\section*{Time to surface hydride formation in an ion-pump cathode}

Hydrogen that enters a cathode through its surface is carried inward by diffusion, and diffusion needs a concentration gradient. Under a steady influx the concentration at the surface therefore rises until it reaches the solubility limit, where hydride forms. For a constant net flux $J$ of hydrogen atoms into a thick, initially empty cathode with diffusivity $D$ and solubility limit $C_s$, this happens at the time $t_s=\pi DC_s^2/(4J^2)$. This page derives that result, finds how thick the plate has to be for it to apply, expresses it through the hydrogen pressure and works out one example.

\subsection*{1. Premises and conventions}

The coordinate $x$ is the depth below the loaded face of the cathode, and $t$ is the time since loading began. The concentration $C(x,t)$ is the number of dissolved hydrogen \emph{atoms} per unit volume of metal. The flux $j(x,t)$ is the number of atoms that cross unit area in unit time, counted as positive in the direction of increasing depth. The model consists of five premises.

\begin{enumerate}
\item[P1.] \textbf{Geometry.} The cathode is a flat plate occupying $0\le x\le L$. It is loaded uniformly over the face $x=0$, and no hydrogen crosses its edges or its back face $x=L$. The faces do not move, so erosion and deposition are not part of the model.
\item[P2.] \textbf{Transport.} The temperature is uniform and constant. Dissolved hydrogen obeys Fick's law with a diffusivity $D$ that is independent of position, time and concentration. The metal contains no traps, sources or sinks.
\item[P3.] \textbf{Loading.} From $t=0$ onward, hydrogen enters at the plane $x=0$ with a constant net flux $J>0$. Net means atoms arriving minus atoms reflected or released again. The value of $J$ does not depend on how much hydrogen the plate already holds.
\item[P4.] \textbf{Initial state.} The plate contains no hydrogen at $t=0$.
\item[P5.] \textbf{Onset of hydride.} The metal is a single-phase solid solution as long as $C<C_s$ everywhere. Hydride appears at the first instant at which $C$ reaches the constant $C_s$ at some point, with no supersaturation and no incubation time.
\end{enumerate}

A plate loaded equally on both faces has zero flux through its midplane by symmetry. It is therefore covered by P1 if $L$ is read as half its thickness and $J$ as the flux through each face.

We define the \emph{diffusion length} as
\begin{equation}
\ell(t)=\sqrt{Dt},
\label{eq:ell}
\end{equation}
with no further numerical factor. A \emph{thick cathode} means the limit $L\to\infty$ at fixed $t$, with $C$ and $j$ vanishing at large depth. Sections 3 and 4 treat this limit, and Sections 5 and 6 restore a finite $L$.

\subsection*{2. The boundary-value problem}

Take a slice of unit area between $x$ and $x+\Delta x$. By P2 its content $C\,\Delta x$ changes at the rate $j(x,t)-j(x+\Delta x,t)$, the inflow minus the outflow. Dividing by $\Delta x$ and letting $\Delta x\to0$ gives the continuity equation, which we write beside Fick's law:
\begin{equation}
\frac{\partial C}{\partial t}=-\frac{\partial j}{\partial x},
\qquad
j=-D\,\frac{\partial C}{\partial x}.
\label{eq:fick}
\end{equation}
Since $D$ is constant, eliminating $j$ gives the diffusion equation
\begin{equation}
\frac{\partial C}{\partial t}=D\,\frac{\partial^2C}{\partial x^2}.
\label{eq:diff}
\end{equation}
Premises P4, P3 and P1 supply, in that order, the initial and boundary conditions
\begin{equation}
C(x,0)=0,\qquad j(0,t)=J,\qquad j(L,t)=0.
\label{eq:bc}
\end{equation}
The condition at the loaded face fixes the slope of the concentration, $\partial C/\partial x=-J/D$. The surface concentration itself is an unknown of the problem. By P5 these equations hold up to the onset of hydride, which is the interval we need.

The problem has at most one solution. To see this, let $v$ be the difference of two solutions. It obeys \eqref{eq:diff}, vanishes at $t=0$ and has zero slope at both faces. One integration by parts, in which the boundary terms vanish, gives
\begin{equation}
\frac{d}{dt}\int_0^L v^2\,dx=-2D\int_0^L\left(\frac{\partial v}{\partial x}\right)^2dx\le0.
\label{eq:unique}
\end{equation}
The integral of $v^2$ starts at zero, cannot be negative and cannot grow, so $v=0$. The same argument applies to the thick cathode for solutions that decay fast enough for the integrals to converge. Any such function that satisfies \eqref{eq:diff} and \eqref{eq:bc} is thus the solution, however we find it.

\subsection*{3. Solution for the thick cathode}

\paragraph{Step 1: an equation for the flux.}
The boundary data are given for $j$, so we solve for $j$ first. Differentiating \eqref{eq:diff} with respect to $x$ and multiplying by $-D$ shows that the flux obeys the diffusion equation too:
\begin{equation}
\frac{\partial j}{\partial t}=D\,\frac{\partial^2j}{\partial x^2},
\qquad j(0,t)=J,\qquad j(\infty,t)=0.
\label{eq:jprob}
\end{equation}
An empty plate has no concentration gradient, so $j(x,0)=0$ for $x>0$.

\paragraph{Step 2: reduction to one variable.}
The equation and the conditions on $j$ are unchanged by the substitution $x\to ax$, $t\to a^2t$ for any $a>0$. We therefore look for a solution that depends on the combination left unchanged by this scaling:
\begin{equation}
j=Jf(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}}=\frac{x}{2\ell}.
\label{eq:eta}
\end{equation}
The chain rule gives $\partial j/\partial t=-J\eta f'/(2t)$ and $D\,\partial^2j/\partial x^2=Jf''/(4t)$. Equating the two, we obtain
\begin{equation}
f''+2\eta f'=0,\qquad f(0)=1,\qquad f(\infty)=0.
\label{eq:ode}
\end{equation}
The condition at $\eta\to\infty$ expresses both the initial state and the decay at large depth.

\paragraph{Step 3: integration.}
Multiplying \eqref{eq:ode} by $e^{\eta^2}$ turns it into $(e^{\eta^2}f')'=0$, so $f'$ is a constant times $e^{-\eta^2}$. We integrate from $\eta$ to infinity, where $f$ vanishes, and fix the constant by $f(0)=1$ and the Gaussian integral $\int_0^\infty e^{-u^2}du=\sqrt\pi/2$. The result is the complementary error function:
\begin{equation}
j(x,t)=J\operatorname{erfc}\eta,
\qquad
\operatorname{erfc}z=\frac{2}{\sqrt\pi}\int_z^\infty e^{-u^2}\,du.
\label{eq:j}
\end{equation}

\paragraph{Step 4: from flux to concentration.}
Because $C$ vanishes at large depth, Fick's law integrates to $C(x,t)=D^{-1}\int_x^\infty j(x',t)\,dx'$. The substitution $x'=2\ell u$ leads to the integrated error function, which we evaluate by parts:
\begin{equation}
\operatorname{ierfc}z\equiv\int_z^\infty\operatorname{erfc}u\,du
=\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}z.
\label{eq:ierfc}
\end{equation}
As the tail integral of a positive function, $\operatorname{ierfc}$ is positive and decreasing. Its value at the origin is $1/\sqrt\pi$. The prefactor from the substitution is $2\ell J/D=2J\sqrt{t/D}$, so the concentration profile is
\begin{equation}
C(x,t)=2J\sqrt{\frac tD}\;\operatorname{ierfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).
\label{eq:C}
\end{equation}

\paragraph{Step 5: verification.}
We differentiated the original equation in Step 1, so we must confirm that \eqref{eq:C} solves it. Using $\partial\eta/\partial t=-\eta/(2t)$ and \eqref{eq:ierfc},
\begin{equation}
\frac{\partial C}{\partial t}
=\frac{J}{\sqrt{Dt}}\left(\operatorname{ierfc}\eta+\eta\operatorname{erfc}\eta\right)
=\frac{Je^{-\eta^2}}{\sqrt{\pi Dt}}.
\label{eq:Ct}
\end{equation}
The last expression equals $-\partial j/\partial x$ computed from \eqref{eq:j}, so both equations \eqref{eq:fick} hold. The surface flux is $J\operatorname{erfc}0=J$. Finally, $C$ is bounded by a constant times $\sqrt t$ and so tends to zero at every depth as $t\to0$. By Section 2, \eqref{eq:C} is the solution.

\paragraph{Step 6: the atom balance.}
Two integrations by parts give
\begin{equation}
\int_0^\infty\operatorname{ierfc}u\,du
=\int_0^\infty u\operatorname{erfc}u\,du
=\frac{1}{\sqrt\pi}\int_0^\infty u^2e^{-u^2}\,du=\frac14 .
\label{eq:quarter}
\end{equation}
The number of atoms stored per unit area is therefore
\begin{equation}
N(t)=\int_0^\infty C\,dx=2J\sqrt{\frac tD}\cdot2\sqrt{Dt}\cdot\frac14=Jt,
\label{eq:N}
\end{equation}
which is the number that has entered through the surface.

\subsection*{4. The onset time}

By \eqref{eq:j} the flux is positive at every depth for $t>0$. Fick's law then makes $C$ a decreasing function of $x$, so its maximum lies at the surface, and that is where P5 is met first. Setting $x=0$ in \eqref{eq:C} gives the surface concentration
\begin{equation}
C(0,t)=2J\sqrt{\frac{t}{\pi D}}.
\label{eq:surface}
\end{equation}
It rises monotonically from zero and without bound, so it passes through $C_s$ once. Putting $C(0,t_s)=C_s$ and squaring gives $4J^2t_s/(\pi D)=C_s^2$, or
\begin{equation}
\boxed{\;t_s=\frac{\pi DC_s^2}{4J^2}\;}
\label{eq:ts}
\end{equation}
This is the time to surface hydride formation in a thick cathode.

The square root in \eqref{eq:surface} can be read from the atom balance. Define the storage depth $\delta$ as the thickness of a layer that would hold all the absorbed atoms at the surface concentration. From \eqref{eq:N} and \eqref{eq:surface},
\begin{equation}
\delta(t)=\frac{N(t)}{C(0,t)}=\frac{\sqrt\pi}{2}\,\ell(t).
\label{eq:delta}
\end{equation}
The stored amount grows as $t$ while the depth that holds it grows as $\sqrt t$, so their ratio grows as $\sqrt t$. A larger diffusivity spreads the same amount over a greater depth and delays the onset, which is why $D$ stands in the numerator of \eqref{eq:ts}.

At the onset, the diffusion length and the stored amount per unit area are
\begin{equation}
\ell_s=\sqrt{Dt_s}=\frac{\sqrt\pi\,DC_s}{2J},
\qquad
N_s=Jt_s=\frac{\pi DC_s^2}{4J}.
\label{eq:ls}
\end{equation}
The amount that a thick cathode takes up before hydride appears thus depends on the rate of loading. Doubling $J$ divides the time by four and halves both the diffusion length and the stored amount.

\subsection*{5. How thick the plate has to be}

\paragraph{The solution by images.}
The profile \eqref{eq:C} carries a nonzero flux through the plane $x=L$, which P1 forbids for a finite plate. Since \eqref{eq:diff} is linear and unchanged by shifts and reflections of $x$, we can add copies of \eqref{eq:C} centred on other planes. A copy centred on $x=2L$ cancels the flux at the back face but disturbs the flux at the front face. A copy centred on $x=-2L$ repairs the front face, and so on. The complete sum is
\begin{equation}
C_L(x,t)=2J\sqrt{\frac tD}\sum_{n=0}^\infty\left[
\operatorname{ierfc}\frac{2nL+x}{2\ell}
+\operatorname{ierfc}\frac{2(n+1)L-x}{2\ell}\right].
\label{eq:images}
\end{equation}
The terms and their derivatives fall off with $n$ as Gaussians do, so we may differentiate term by term. Fick's law gives
\begin{equation}
j_L(x,t)=J\sum_{n=0}^\infty\left[
\operatorname{erfc}\frac{2nL+x}{2\ell}
-\operatorname{erfc}\frac{2(n+1)L-x}{2\ell}\right].
\label{eq:jL}
\end{equation}
At $x=L$ the two terms in each bracket cancel. At $x=0$ the sum telescopes to $J\operatorname{erfc}0=J$. The sum \eqref{eq:images} also vanishes as $t\to0$, so it meets all of \eqref{eq:bc} and is the solution for the finite plate.

For $x<L$ the first argument in each bracket of \eqref{eq:jL} is smaller than the second. Each bracket is then positive, and the concentration again has its maximum at the loaded face. There the term with zero argument occurs once and each of the others twice, so
\begin{equation}
C_L(0,t)=2J\sqrt{\frac{t}{\pi D}}\;\bigl[1+\varepsilon(L/\ell)\bigr],
\qquad
\varepsilon(\lambda)=2\sqrt\pi\sum_{n=1}^\infty\operatorname{ierfc}(n\lambda).
\label{eq:eps}
\end{equation}
The function $\varepsilon$ is the relative excess of surface concentration caused by the back face. It is positive and decreases with $\lambda$. Since $L/\ell$ decreases with time, $C_L(0,t)$ rises monotonically and reaches $C_s$ at a single time, which we call $t_L$.

\paragraph{A bound on the correction.}
For $u\ge z>0$ we have $u/z\ge1$. Inserting this factor under the integral in \eqref{eq:j} gives $\operatorname{erfc}z<e^{-z^2}/(\sqrt\pi\,z)$. Using that inequality in \eqref{eq:ierfc}, together with $1/u\le u/z^2$, gives
\begin{equation}
\operatorname{ierfc}z<\frac{1}{\sqrt\pi\,z^2}\int_z^\infty ue^{-u^2}\,du
=\frac{e^{-z^2}}{2\sqrt\pi\,z^2}.
\label{eq:tail}
\end{equation}
We apply this to each term of $\varepsilon$ and use $e^{-n^2\lambda^2}\le e^{-\lambda^2}$ and Euler's sum $\sum_{n\ge1}n^{-2}=\pi^2/6$:
\begin{equation}
0<\varepsilon(\lambda)<b(\lambda)\equiv\frac{\pi^2}{6}\,\frac{e^{-\lambda^2}}{\lambda^2}.
\label{eq:b}
\end{equation}

\paragraph{The effect on the onset time.}
Measure the thickness in units of the diffusion length \eqref{eq:ls}:
\begin{equation}
\lambda_s=\frac{L}{\ell_s}=\frac{2JL}{\sqrt\pi\,DC_s}.
\label{eq:lam}
\end{equation}
Write $r=t_L/t_s$, so that $L/\ell(t_L)=\lambda_s/\sqrt r$. Dividing the condition $C_L(0,t_L)=C_s$ by $C_s=2J\sqrt{t_s/(\pi D)}$ gives
\begin{equation}
\sqrt r\,\bigl[1+\varepsilon(\lambda_s/\sqrt r)\bigr]=1.
\label{eq:r}
\end{equation}
The ratio of the two times is therefore a function of the single number $\lambda_s$. Because $\varepsilon>0$, we have $r<1$: the finite plate forms hydride earlier than the thick cathode. It follows that $\lambda_s/\sqrt r>\lambda_s$, so the value of $\varepsilon$ in \eqref{eq:r} is below $\varepsilon(\lambda_s)$ and hence below $b(\lambda_s)$. Therefore
\begin{equation}
\frac{1}{[1+b(\lambda_s)]^2}<\frac{t_L}{t_s}<1,
\qquad
1-\frac{t_L}{t_s}<2b(\lambda_s),
\label{eq:bounds}
\end{equation}
where the second form uses $(1+b)^{-2}>1-2b$.

The function $b$ decreases with its argument. For every plate with $\lambda_s\ge2$, the onset time therefore falls short of \eqref{eq:ts} by less than $2b(2)$, which is $1.51$ percent. By \eqref{eq:lam} this thickness condition has two equivalent forms:
\begin{equation}
\ell_s\le\frac L2
\qquad\Longleftrightarrow\qquad
J\ge J_*\equiv\frac{\sqrt\pi\,DC_s}{L}.
\label{eq:thick}
\end{equation}
The same plate is thus thick at high flux and thin at low flux, because slow loading gives the hydrogen time to reach the back face.

\subsection*{6. Slow loading and the crossover}

To follow $t_L$ to small $\lambda_s$, we write the same solution as a Fourier series. Put $\xi=x/L$, $\tau=Dt/L^2$ and $C_L=(JL/D)\,\theta(\xi,\tau)$. Then \eqref{eq:diff} becomes $\partial\theta/\partial\tau=\partial^2\theta/\partial\xi^2$, and \eqref{eq:bc} requires that $\theta$ start from zero and have slope $-1$ at $\xi=0$ and slope $0$ at $\xi=1$.

The plate holds $Jt$ atoms per unit area, so the mean of $\theta$ is $\tau$. We try $\theta=\tau+w(\xi)$ with $w$ of zero mean. The equation demands $w''=1$, and the two slopes and the mean then give
\begin{equation}
w(\xi)=\frac{(1-\xi)^2}{2}-\frac16 .
\label{eq:w}
\end{equation}
To meet the initial condition we add a solution that starts as $-w$ and has zero slope at both faces. It is a sum of the modes $\cos(n\pi\xi)\,e^{-n^2\pi^2\tau}$ with $n\ge1$. Two integrations by parts give the cosine coefficients of $w$ as $2\int_0^1w\cos(n\pi\xi)\,d\xi=2/(n\pi)^2$, so
\begin{equation}
\theta(\xi,\tau)=\tau+w(\xi)-\frac{2}{\pi^2}\sum_{n=1}^\infty\frac{\cos(n\pi\xi)}{n^2}\,e^{-n^2\pi^2\tau}.
\label{eq:fourier}
\end{equation}
By uniqueness, this describes the same concentration as \eqref{eq:images}.

At the surface $w(0)=1/3$, and for $\tau>0$ the sum lies between $0$ and $\pi^2/6$. Hence $\tau<\theta(0,\tau)<\tau+1/3$. At the onset $\theta(0,\tau)=DC_s/(JL)$, and restoring the units gives
\begin{equation}
t_f-\frac{L^2}{3D}<t_L<t_f,
\qquad
t_f\equiv\frac{C_sL}{J}.
\label{eq:fill}
\end{equation}
Here $t_f$ is the time needed to supply enough atoms to fill the whole plate uniformly to $C_s$. The width of the interval in \eqref{eq:fill}, divided by $t_f$, is $\sqrt\pi\,\lambda_s/6$. As $\lambda_s\to0$, the ratio $t_L/t_f$ therefore tends to one. The onset time thus changes from proportionality to $J^{-2}$ in a thick plate to proportionality to $J^{-1}$ in a thin one, where $D$ drops out.

Dividing the left inequality of \eqref{eq:fill} by $t_s$ gives a second lower bound:
\begin{equation}
\frac{t_L}{t_s}>\frac{2\lambda_s}{\sqrt\pi}-\frac{\lambda_s^2}{3}.
\label{eq:low}
\end{equation}
The table compares the numerical root of \eqref{eq:r} with the two bounds.

\begin{center}
\begin{tabular}{cccc}
\hline
$\lambda_s$ & $t_L/t_s$ & lower bound \eqref{eq:bounds} & lower bound \eqref{eq:low}\\
\hline
$3$ & $0.99998$ & $0.99995$ & $0.38514$\\
$2$ & $0.99332$ & $0.98510$ & $0.92343$\\
$1$ & $0.79513$ & $0.38813$ & $0.79505$\\
$1/2$ & $0.48086$ & $0.02666$ & $0.48086$\\
\hline
\end{tabular}
\end{center}

When $\ell_s$ equals the plate thickness, the onset comes $20$ percent earlier than \eqref{eq:ts} gives. When $\ell_s$ is half the thickness, it comes $0.67$ percent earlier. The range of validity of \eqref{eq:ts} is thus set by premises P1 to P5 together with a thickness condition such as \eqref{eq:thick}, and \eqref{eq:bounds} bounds the error due to the finite thickness.

\subsection*{7. From pressure to flux}

To connect $J$ with the operation of the pump we add one premise.

\begin{enumerate}
\item[P6.] \textbf{Gas balance.} The gas is ideal $\mathrm{H_2}$ at constant pressure $p$ and temperature $T$. The pump removes it with a constant net speed $S$, the volume of gas taken away per unit time. All the removed hydrogen enters the cathode, uniformly over a loaded area $A$.
\end{enumerate}

By the ideal gas law the number density of molecules is $p/(k_BT)$, where $k_B$ is Boltzmann's constant. The pump therefore removes $pS/(k_BT)$ molecules per unit time. Each molecule supplies two atoms, so
\begin{equation}
J=\frac{2pS}{Ak_BT}.
\label{eq:Jp}
\end{equation}
Substituting in \eqref{eq:ts} gives the onset time and the quantity of gas $Q_s=pSt_s$, in units of pressure times volume, that has been pumped by then:
\begin{equation}
t_s=\frac{\pi DC_s^2}{16}\left(\frac{Ak_BT}{pS}\right)^2,
\qquad
Q_s=\frac{\pi DC_s^2\,(Ak_BT)^2}{16\,pS}.
\label{eq:tp}
\end{equation}
With the other parameters fixed, $t_s$ varies as $p^{-2}$ and $Q_s$ as $p^{-1}$, and both vary as $A^2$. The thickness condition \eqref{eq:thick} becomes a condition on the pressure:
\begin{equation}
p\ge p_*\equiv\frac{\sqrt\pi\,DC_sAk_BT}{2SL}.
\label{eq:pstar}
\end{equation}

\subsection*{8. Numerical illustration}

Consider a model of a titanium cathode near room temperature. Gas and plate are at $T=300\ \mathrm{K}$, and the hydrogen pressure is $p=10^{-6}\ \mathrm{Pa}$. For the metal we assume a diffusivity $D=10^{-15}\ \mathrm{m^2\,s^{-1}}$ and a solubility limit $C_s=10^{26}\ \mathrm{m^{-3}}$. For the pump we assume a net speed $S=0.02\ \mathrm{m^3\,s^{-1}}$, a loaded area $A=200\ \mathrm{cm^2}$ and a plate thickness $L=1\ \mathrm{mm}$. These five values are round model parameters, so the results below belong to the model and are not measured properties of titanium.

The gas balance \eqref{eq:Jp} gives a net flux of hydrogen atoms
\begin{equation}
J=4.83 \times 10^{14}\ \mathrm{m^{-2}\,s^{-1}},
\end{equation}
and \eqref{eq:ts} then gives the time to surface hydride formation,
\begin{equation}
t_s=3.37 \times 10^{7}\ \mathrm{s},
\end{equation}
or $390$ days.

Next we check the thickness condition. From \eqref{eq:ls} the diffusion length at the onset is $\ell_s=0.184\ \mathrm{mm}$, so $\lambda_s=5.45$ and \eqref{eq:thick} is satisfied. By \eqref{eq:bounds}, the back face shortens the onset time by a fraction smaller than $2b(\lambda_s)=1.4 \times 10^{-14}$. According to \eqref{eq:pstar}, the plate meets the thickness condition at all pressures down to $p_*=3.67 \times 10^{-7}\ \mathrm{Pa}$.

At the onset the profile \eqref{eq:C} reads $C/C_s=\sqrt\pi\operatorname{ierfc}[x/(2\ell_s)]$. The concentration has fallen to $35.4$ percent of the solubility limit at the depth $\ell_s$ and to $8.91$ percent at $2\ell_s$. The cathode then holds $N_s=1.63 \times 10^{22}$ atoms per square metre, which corresponds to a pumped quantity $Q_s=0.674\ \mathrm{Pa\,m^3}$. Filling the whole plate uniformly to $C_s$ at the same flux would take $t_f=2.07 \times 10^{8}\ \mathrm{s}$. Hydride therefore appears at the surface of the model cathode after $390$ days, when the plate holds the fraction $t_s/t_f=\sqrt\pi/(2\lambda_s)$, or $16.3$ percent, of the hydrogen that it could keep in solution.

Compared with the thick-cathode time $t_s$ and the filling time $t_f$, the onset time $t_L$ of the finite plate lies below both and approaches each in its own limit. The plot shows the three times against the pressure for the model cathode with $L=1\ \mathrm{mm}$, with $T$, $D$, $C_s$, $S$ and $A$ held at the values above. Above $p_*=3.67 \times 10^{-7}\ \mathrm{Pa}$ the onset time cannot be told apart from $t_s\propto p^{-2}$, while at lower pressures the hydrogen reaches the back face and the curve bends over to $t_f\propto p^{-1}$.

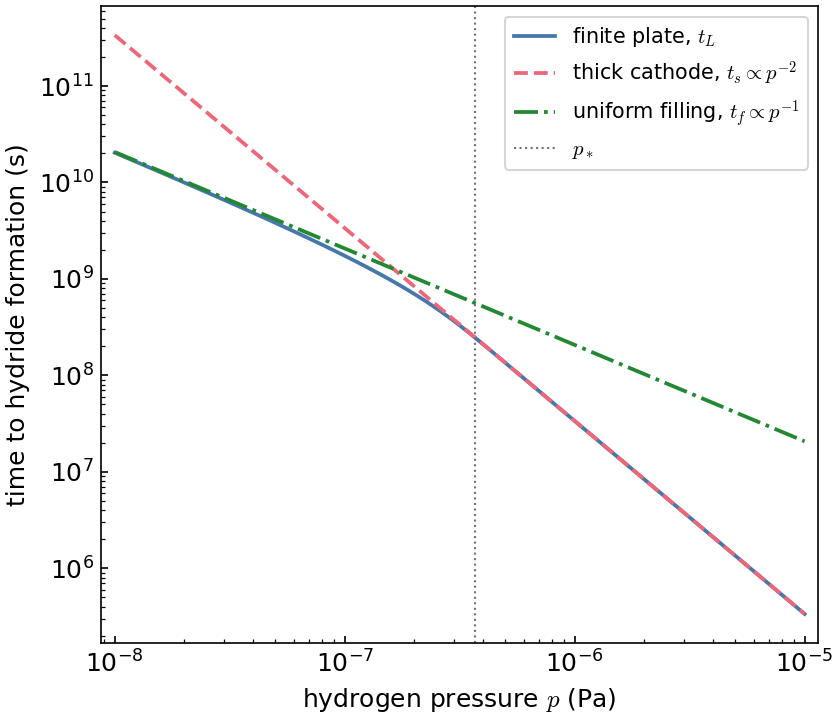

